# Amplitude modulation by a tilting micromirror

A square mirror of width $w$, tilted by a small angle $a$ about a central axis parallel to one of its edges and too small for the projection optics to resolve, contributes to the image the amplitude

$$A=\frac{\sin u}{u},\qquad u=\frac{2\pi a w}{\lambda},$$

relative to the same mirror lying flat. Here $\lambda$ is the wavelength of the normally incident light. The mirror first turns black at $a=\lambda/(2w)$. Beyond that tilt the amplitude changes sign, and its most negative value is −0.217. This is an intensity of 4.7 percent, in opposite phase to the flat mirror.

## 1. Premises and conventions

The untilted mirror lies in the plane $z=0$, centred on the origin, with its edges parallel to the $x$ and $y$ axes. The light arrives from the side $z>0$. Fields carry the time factor $e^{-i\omega t}$, which is not written, so that $e^{ikz}$ with $k=2\pi/\lambda$ travels away from the mirror. Intensity means the squared modulus of the field, and angles are in radians. We write $\operatorname{sinc}b=(\sin b)/b$, with $\operatorname{sinc}0=1$ and no factor of $\pi$ in the argument. The spectrum of a field $U(x,y)$ is

$$\tilde U(f_x,f_y)=\iint U(x,y)\,e^{-2\pi i(f_xx+f_yy)}\,dx\,dy. \tag{1}$$

A plane wave with spatial frequencies $(f_x,f_y)$ has the direction cosines $\lambda f_x$ and $\lambda f_y$ along $x$ and $y$.

**P1. Illumination.** The light is a scalar, monochromatic plane wave $e^{-ikz}$ of unit amplitude, in a medium of refractive index 1.

**P2. Mirror.** The mirror is a rigid, flat square that rotates about the $y$ axis. A positive tilt raises the edge at $x=w/2$. The geometry is taken to first order in $a$, so the surface has the height $h(x)=ax$ over the square $|x|\le w/2$, $|y|\le w/2$.

**P3. Reflection.** The mirror acts as a thin element. Each point reflects the field incident on it with the same complex coefficient $r$, independent of position and tilt, and the height enters through the path travelled along $z$. Light that misses a mirror does not return.

**P4. Projection optics.** The optics are linear, shift-invariant, in focus and free of aberrations. Their circular pupil is centred on the $z$ direction and has the numerical aperture $\mathrm{NA}$ on the mirror side. It passes spatial frequencies up to $f_c=\mathrm{NA}/\lambda$ with unit weight and blocks the rest. The image coordinates $(X,Y)$ are referred back to the mirror plane, and a constant factor common to all images is dropped. The image of a reflected field $U$ is then

$$E(X,Y)=\iint_{f_x^2+f_y^2\le f_c^2}\tilde U(f_x,f_y)\,e^{2\pi i(f_xX+f_yY)}\,df_x\,df_y. \tag{2}$$

For optics that reduce by a factor $M$ and obey the sine condition, $\mathrm{NA}=\mathrm{NA}_w/M$, where $\mathrm{NA}_w$ is the numerical aperture on the wafer side.

**P5. Unresolved mirror.** The width of the mirror is compared with the resolution length $\lambda/\mathrm{NA}$ through

$$\varepsilon=\pi wf_c=\frac{\pi w\,\mathrm{NA}}{\lambda}. \tag{3}$$

A single mirror is called unresolved in the limit $\varepsilon\to0$. Section 4 bounds the departure from this limit at finite $\varepsilon$.

## 2. The field that leaves the mirror

By P1, the incident field at a surface point of height $h$ is $e^{-ikh}$. By P3, the reflected field at that point is $re^{-ikh}$, and it continues along $z$ as $re^{-ikh}e^{ik(z-h)}$. Setting $z=0$ refers this wave to the plane of the untilted mirror and gives $re^{-2ikh}$. The factor 2 arises because raising the surface by $h$ shortens both the incoming and the outgoing path by $h$. With $h=ax$ from P2,

$$U(x,y)=r\,e^{-2ikax}\quad\text{for }|x|\le\frac w2,\ |y|\le\frac w2, \tag{4}$$

and $U=0$ outside the square. The tilt leaves the modulus of the field unchanged and adds a linear phase ramp.

The slope and sign of the ramp agree with the law of reflection. The tilted surface has the unit normal $\mathbf n=(-\sin a,0,\cos a)$. The incident direction $\mathbf e=(0,0,-1)$ is reflected into

$$\mathbf e-2(\mathbf e\cdot\mathbf n)\,\mathbf n=(-\sin2a,\,0,\,\cos2a).$$

The reflected wave therefore has the transverse wave number $-k\sin2a$, which to first order in $a$ is the $-2ka$ of equation (4).

At the edges $x=\pm w/2$ the ramp has the phases $\mp u$, where

$$u=kaw=\frac{2\pi aw}{\lambda}=\frac{4\pi d}{\lambda},\qquad d=\frac{aw}{2}. \tag{5}$$

The length $d$ is the deflection of an edge from the plane $z=0$. From one edge to the other the phase changes by $2u$.

In the unexpanded geometry the edge stands at the height $(w/2)\sin a$, and the edge phase is $kw\sin a$. For $a>0$ we have $a-a^3/6\le\sin a\le a$. The first-order geometry of P2 thus changes the edge phase by a fraction of at most $a^2/6$.

## 3. The spectrum of one mirror

We introduce scaled positions on the mirror and scaled spatial frequencies,

$$s=\frac{2x}{w},\qquad t=\frac{2y}{w},\qquad \xi=\pi wf_x,\qquad \eta=\pi wf_y.$$

The mirror then covers $-1\le s,t\le1$, and the area element is $dx\,dy=(w^2/4)\,ds\,dt$. The phases become $2kax=us$, $2\pi f_xx=\xi s$ and $2\pi f_yy=\eta t$. Inserting (4) into (1) gives

$$\tilde U=rw^2S(\xi,\eta),\qquad S=\left\langle e^{-ius}\,e^{-i(\xi s+\eta t)}\right\rangle, \tag{6}$$

where the angle brackets denote the mean over the mirror, $\frac14\int_{-1}^1\int_{-1}^1(\dots)\,ds\,dt$. The integrand is a product of a function of $s$ and a function of $t$. Each factor is an integral of the form

$$\frac12\int_{-1}^{1}e^{-ibs}\,ds=\frac{e^{-ib}-e^{ib}}{-2ib}=\frac{\sin b}{b},$$

with $b=u+\xi$ for the first factor and $b=\eta$ for the second. Hence

$$S(\xi,\eta)=\operatorname{sinc}(u+\xi)\,\operatorname{sinc}\eta. \tag{7}$$

The tilt shifts the spectrum without changing its shape. The peak lies at $\xi=-u$, that is at the direction cosine $\lambda f_x=-2a$, which is the reflected direction found in Section 2.

In the scaled frequencies the pupil is the disc $\xi^2+\eta^2\le\varepsilon^2$, and it stays in place while the spectrum slides across it. At the centre of the pupil the spectrum has the value

$$A(u)\equiv S(0,0)=\left\langle e^{-ius}\right\rangle=\frac{\sin u}{u}. \tag{8}$$

Thus $A$ is the mean of the reflected phase factor over the mirror, and $A(0)=1$ for the flat mirror.

## 4. The image of one mirror

### The pupil integral

We use polar coordinates in the pupil, $\xi=\varepsilon q\cos\theta$ and $\eta=\varepsilon q\sin\theta$ with $0\le q\le1$. In the image we set $X=\rho\cos\varphi$, $Y=\rho\sin\varphi$ and $v=2\pi f_c\rho$. The frequency element is $df_x\,df_y=f_c^2\,q\,dq\,d\theta$, and the phase in (2) is $vq\cos(\theta-\varphi)$. Equations (2) and (6) give

$$\frac{E}{E_0}=\frac1\pi\int_0^1\!\int_0^{2\pi}S\,e^{ivq\cos(\theta-\varphi)}\,q\,d\theta\,dq,\qquad E_0=\pi rw^2f_c^2. \tag{9}$$

The constant $E_0$ is the field obtained at $v=0$ for $S=1$. It is the central amplitude of a flat mirror in the unresolved limit. It contains the reflection coefficient, so $r$ cancels from $E/E_0$.

### Expansion across the pupil

For real $\psi$, Taylor's theorem gives $|e^{-i\psi}-1+i\psi|\le\psi^2/2$. We apply this to $\psi=\xi s+\eta t$ in (6):

$$S=\left\langle e^{-ius}\right\rangle+\xi\left\langle -is\,e^{-ius}\right\rangle+\eta\left\langle -it\,e^{-ius}\right\rangle+R_S.$$

The first mean is $A(u)$. The second is the derivative $A'(u)$, as differentiating (8) under the integral shows. The third vanishes because $t$ is odd on a symmetric interval. Since $\langle s^2\rangle=\langle t^2\rangle=1/3$ and $\langle st\rangle=0$, we obtain

$$S=A(u)+\xi A'(u)+R_S,\qquad |R_S|\le\frac12\left\langle(\xi s+\eta t)^2\right\rangle=\frac{\xi^2+\eta^2}{6}. \tag{10}$$

The bound is independent of $u$, so it holds for every tilt covered by P2.

### Integration term by term

The angular integrals follow from the integral representation of the Bessel functions $J_n$:

$$\int_0^{2\pi}e^{ib\cos(\theta-\varphi)}\,d\theta=2\pi J_0(b),\qquad \int_0^{2\pi}\cos\theta\;e^{ib\cos(\theta-\varphi)}\,d\theta=2\pi i\,J_1(b)\cos\varphi.$$

The radial integrals follow from the identity $d[b^nJ_n(b)]/db=b^nJ_{n-1}(b)$:

$$\int_0^1qJ_0(vq)\,dq=\frac{J_1(v)}{v},\qquad \int_0^1q^2J_1(vq)\,dq=\frac{J_2(v)}{v}.$$

The remainder obeys $|R_S|\le\varepsilon^2q^2/6$, and the exponential in (9) has unit modulus. The contribution of the remainder is therefore at most $2\int_0^1(\varepsilon^2q^2/6)\,q\,dq=\varepsilon^2/12$ in modulus. Collecting the three parts,

$$\frac{E}{E_0}=A(u)\,\frac{2J_1(v)}{v}+i\varepsilon A'(u)\,\frac{2J_2(v)}{v}\cos\varphi+R,\qquad |R|\le\frac{\varepsilon^2}{12}. \tag{11}$$

### The unresolved limit

Under P5 the second and third terms vanish, leaving

$$\boxed{\;\frac{E}{E_0}=\frac{\sin u}{u}\;\frac{2J_1(v)}{v},\qquad u=\frac{2\pi aw}{\lambda}.\;} \tag{12}$$

The image is an Airy spot whose position and shape are independent of the tilt. The tilt sets the factor $\sin u/u$ that multiplies the whole spot. The pupil has thus converted the phase ramp (4) into a modulation of amplitude.

The incident wave has the same phase over the whole plane $z=0$, and the optics are linear and shift-invariant. A set of unresolved mirrors therefore gives a sum of such spots, each centred on its own mirror and weighted by its own $A(u)$.

At finite $\varepsilon$, equation (11) has two further consequences. First, $J_2(v)/v$ vanishes at $v=0$, so the amplitude at the centre of the spot differs from $A(u)$ by at most $\varepsilon^2/12$. Second, the leading term is real and the first-order term is imaginary. Their cross term drops out of $|E/E_0|^2$, so the intensity departs from that of (12) by terms of order $\varepsilon^2$.

### A single integral for finite aperture

On the half-line $Y=0$, $X\ge0$, the phase in (2) is $v\xi/\varepsilon$ and does not depend on $\eta$. We set $\xi=\varepsilon\cos\chi$, so that $\eta$ runs between $\pm\varepsilon\sin\chi$. The integral of $\operatorname{sinc}\eta$ over this range is $2\operatorname{Si}(\varepsilon\sin\chi)$, where $\operatorname{Si}(b)=\int_0^b\operatorname{sinc}\eta\,d\eta$ is the sine integral. Dividing by the pupil area $\pi\varepsilon^2$ gives

$$\frac{E}{E_0}=\frac{2}{\pi\varepsilon}\int_0^\pi\operatorname{sinc}(u+\varepsilon\cos\chi)\,\operatorname{Si}(\varepsilon\sin\chi)\,e^{iv\cos\chi}\sin\chi\,d\chi. \tag{13}$$

This form involves no expansion in $\varepsilon$.

## 5. An array of equally tilted mirrors

Let identical mirrors fill an infinite square lattice of pitch $p\ge w$, each with the same tilt about its own central axis. The reflected field is periodic, so it is a Fourier series of plane waves with the frequencies $(m/p,n/p)$, where $m$ and $n$ are integers. Each coefficient is the integral (1) over one cell, divided by the cell area. One cell holds one mirror, and (6) and (7) give

$$c_{mn}=r\left(\frac wp\right)^2\operatorname{sinc}\!\left(u+\frac{\pi mw}{p}\right)\operatorname{sinc}\frac{\pi nw}{p}. \tag{14}$$

The orders nearest to $(0,0)$ have the frequency $1/p$. The pupil blocks them, and all higher orders, if $f_c<1/p$. The image is then the uniform field

$$E=c_{00}=r\left(\frac wp\right)^2\frac{\sin u}{u}\qquad\text{for }\mathrm{NA}<\frac{\lambda}{p}. \tag{15}$$

Dividing by the field of the flat array removes both $r$ and the fill factor $(w/p)^2$ and leaves $A(u)$. For the array, the inequality in (15) takes the place of the limit P5, and there is no remainder.

Parseval's theorem equates the sum of the squared coefficients to the mean of $|U|^2$ over a cell:

$$\sum_{m,n}|c_{mn}|^2=|r|^2\left(\frac wp\right)^2. \tag{16}$$

The right side does not contain the tilt. Tilting therefore darkens the image by moving light from the zeroth order into orders that the pupil blocks. For $w=p$ and $u=\pi$, the coefficients are $r\operatorname{sinc}[\pi(m+1)]\operatorname{sinc}(\pi n)$. All of them vanish except $c_{-1,0}=r$, so the whole reflected field is in one blocked order.

## 6. The black point

The function $A$ is even, so opposite tilts give the same amplitude, and from here on we take $a\ge0$. The zeros of $\sin u/u$ are the positive multiples of $\pi$. By (5), the first one lies at

$$\boxed{\;a_0=\frac{\lambda}{2w},\qquad d_0=\frac{\lambda}{4}.\;} \tag{17}$$

At this tilt the phase runs through one full cycle across the mirror. Each point $x$ in the half $x<0$ has a partner at $x+w/2$ whose phase differs by $kaw=\pi$. The partners cancel in pairs in the mean (8). The tilt needed for black falls as $1/w$, whereas the edge deflection is a quarter wavelength for any width.

To find the effect of a tilt error, put $a=a_0(1+\delta)$, so that $u=\pi(1+\delta)$. Since $\sin(\pi+\pi\delta)=-\sin\pi\delta$,

$$A=-\frac{\sin\pi\delta}{\pi(1+\delta)}=-\delta+O(\delta^2). \tag{18}$$

The amplitude passes linearly through zero, and the intensity grows as $\delta^2$ to leading order.

For a single mirror at finite $\varepsilon$, the first-order term of (11) survives at the black point, because $A'(\pi)=-1/\pi$. To first order in $\varepsilon$ the remaining field is

$$\frac{E}{E_0}=-\frac{i\varepsilon}{\pi}\,\frac{2J_2(v)}{v}\cos\varphi. \tag{19}$$

It vanishes on the line $X=0$ and has lobes of opposite sign on the two sides of that line. The uniform array of (15) has no such residue.

## 7. The most negative amplitude

For $\pi<u<2\pi$ the sine is negative. The mirror then contributes a field shifted in phase by $\pi$ from that of a flat mirror. To find the extreme value we differentiate:

$$A'(u)=\frac{g(u)}{u^2},\qquad g(u)=u\cos u-\sin u,\qquad g'(u)=-u\sin u.$$

On $0<u<\pi$ we have $g'<0$, so $g$ falls from $g(0)=0$ to $g(\pi)=-\pi$ and is negative throughout. On $\pi<u<2\pi$ we have $g'>0$, so $g$ rises and can cross zero at most once. Since $g(3\pi/2)=1$ is positive, it does cross, at a point $u_1$ between $\pi$ and $3\pi/2$. It follows that $A$ decreases strictly from $u=0$ to $u_1$ and increases from $u_1$ to $2\pi$.

The condition $g(u_1)=0$ reads

$$\tan u_1=u_1,\qquad \pi<u_1<\frac{3\pi}{2}, \tag{20}$$

and its numerical solution is $u_1$ = 4.4934. At this root $\sin u_1=u_1\cos u_1$, so $A(u_1)=\cos u_1$. The cosine is negative in this interval, and $\cos^2u_1=1/(1+\tan^2u_1)$. Therefore

$$\boxed{\;A_{\min}=-\frac{1}{\sqrt{1+u_1^2}},\qquad A_{\min}^2=\frac{1}{1+u_1^2}.\;} \tag{21}$$

The values are $A_{\min}$ = −0.2172 and $A_{\min}^2$ = 4.72 percent. By (5) and (17), the tilt that gives them is $a_1=(u_1/\pi)\,a_0$, or 1.43 times the black tilt. The edge deflection is $d_1=u_1\lambda/(4\pi)$, or 0.358 wavelengths.

No larger tilt gives a more negative amplitude. For $u\ge2\pi$ we have $|A|\le1/u\le1/(2\pi)$. On the other hand $A_{\min}<A(3\pi/2)=-2/(3\pi)$, and $2/(3\pi)$ exceeds $1/(2\pi)$. Equation (21) thus gives the global minimum.

Because $A$ is continuous and strictly decreasing up to $u_1$, each amplitude between $A_{\min}$ and 1 belongs to one tilt in the range $0\le a\le a_1$. This range of amplitudes is asymmetric. A pattern that needs equal positive and negative amplitudes $\pm b$ is restricted to $b\le|A_{\min}|$, so its uniform areas have at most 4.7 percent of the intensity of the flat array.

## 8. The sign of the amplitude

### Why the amplitude is real

The points $x$ and $-x$ have opposite heights, so their phase factors $e^{\mp ius}$ are complex conjugates. Their imaginary parts cancel in (8). If the rotation axis lies instead at $x=x_0$ in the plane $z=0$, the height is $a(x-x_0)$. The field (4) then acquires the constant factor $e^{2ikax_0}$, and the amplitude becomes

$$A_{x_0}(u)=e^{2iux_0/w}\,\frac{\sin u}{u}. \tag{22}$$

The modulus and the zeros are unchanged, but the phase now varies continuously with the tilt. The real amplitude of (8) is a consequence of the central axis in P2.

### How the sign enters the intensity

A uniform array has the relative intensity $A^2$, which is the same for both signs. The sign matters when mirrors with different tilts interfere. Take a checkerboard in which flat mirrors alternate with mirrors of amplitude $A$. Its lattice vectors are $(p,p)$ and $(p,-p)$, and its lowest nonzero spatial frequencies are $(\pm1,\pm1)/(2p)$, of magnitude $1/(\sqrt2\,p)$.

If $\mathrm{NA}<\lambda/(\sqrt2\,p)$, the pupil blocks every order except the zeroth. One cell has the area $2p^2$ and holds one mirror of each kind, so the zeroth coefficient is $rw^2(1+A)/(2p^2)$. Relative to the flat array, the intensity is

$$I_{\mathrm{cb}}=\frac{(1+A)^2}{4}. \tag{23}$$

Black mirrors give $I_{\mathrm{cb}}=1/4$. Mirrors with negative $A$ give less, because they cancel part of the field of their flat neighbours. The two settings $A=+b$ and $A=-b$ have the same intensity in a uniform array, yet in the checkerboard their intensities differ by $[(1+b)^2-(1-b)^2]/4=b$.

## 9. Range of validity

The spectrum (7) and its central value (8) rest on P1 to P3: scalar coherent light at normal incidence, a rigid flat mirror at small tilt about its central axis, and thin-element reflection with a uniform coefficient. The image formulas add the ideal optics of P4.

The factor $\sin u/u$ describes the image of a single mirror in the limit P5, with the corrections (11) at finite $\varepsilon$. It describes an infinite uniform array for $\mathrm{NA}<\lambda/p$. It enters the checkerboard intensity (23) for $\mathrm{NA}<\lambda/(\sqrt2\,p)$. The black point (17) and the extreme (21) are properties of this factor and hold under the same conditions.

## 10. Numerical illustration: silicon-germanium mirrors at 193 nm

Consider a model array of silicon-germanium mirrors lit at $\lambda$ = 193 nm and assumed to obey P2 and P3. We assume a mirror width $w$ = 8 µm, a pitch $p$ = 8.5 µm, a reduction $M$ = 200 and a wafer-side numerical aperture $\mathrm{NA}_w$ = 0.8. The material enters through $r$, which cancels from every ratio below. The results belong to this model.

**Optics.** One pitch corresponds to 42.5 nm on the wafer, and the mirror-side aperture is $\mathrm{NA}$ = 0.0040. This is below both $\lambda/p$ = 0.0227 and $\lambda/(\sqrt2\,p)$ = 0.0161, so (15) and (23) apply. Equation (3) gives $\varepsilon$ = 0.521, and the remainder in (11) is at most $\varepsilon^2/12$ = 0.0226.

**Settings.** For each amplitude in the table, $u$ is the solution of $\sin u/u=A$ between 0 and $u_1$, and the tilt and edge deflection follow from (5). The column $A^2$ is the relative intensity of a uniform array. The last column is the central amplitude $E/E_0$ of a single mirror, from (13) at $v=0$.

| Setting | $A$ | $u$ | $a$ (rad) | $d$ (nm) | $A^2$ | Single mirror |
|---|---|---|---|---|---|---|
| Flat | 1 | 0 | 0 | 0 | 1 | 0.978 |
| Half amplitude | 1/2 | 1.90 | 0.00728 | 29.1 | 1/4 | 0.493 |
| Positive match to $A_{\min}$ | 0.217 | 2.55 | 0.00980 | 39.2 | 0.0472 | 0.218 |
| Black | 0 | $\pi$ | 0.0121 | 48.25 | 0 | 0.00676 |
| Most negative | −0.217 | 4.49 | 0.0173 | 69.0 | 0.0472 | −0.208 |

In every row the last column differs from $A$ by less than $\varepsilon^2/12$, as (11) requires. At the largest tilt, the first-order geometry changes the edge phase by a fraction of at most $a_1^2/6$ = 5.0 × 10⁻⁵.

**At the black point.** The image of the uniform array vanishes, and by (14) the blocked order $(-1,0)$ carries 87.6 percent of the sum (16). An assumed excess of 1 nm in the edge deflection corresponds to $\delta$ = 0.0207. By (18) it gives the amplitude −0.0203 and the relative intensity 4.1 × 10⁻⁴.

A single black mirror leaves the lobes of (19), which peak at the first maximum of $2J_2(v)/v$, at $v$ = 2.30. There the first-order formula gives $|E/E_0|$ = 0.0597 and the integral (13) gives 0.0587. The latter is an intensity of 0.34 percent of $|E_0|^2$.

**In opposite phase.** Edge deflections of 39.2 nm and 69.0 nm both give a uniform array 4.72 percent of the flat intensity. In a checkerboard with flat mirrors, equation (23) gives the relative intensity 0.370 for the first and 0.153 for the second, on either side of the value 1/4 for black mirrors.

The amplitude $A$ falls through zero at the edge deflection $d_0$ = 48.25 nm and reaches its minimum at $d_1$ = 69.0 nm. Between these deflections the intensity $A^2$ of a uniform array rises again, whereas the checkerboard intensity $I_{\mathrm{cb}}$ keeps falling below 1/4 and so reveals the change of sign. All three curves are relative to the flat array and follow from (5), (8) and (23) at $\lambda$ = 193 nm.

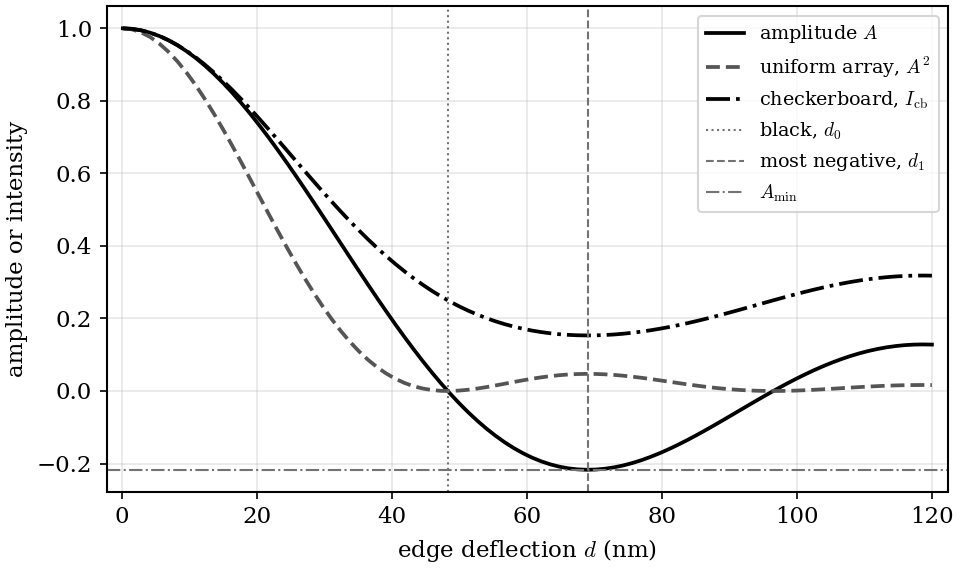

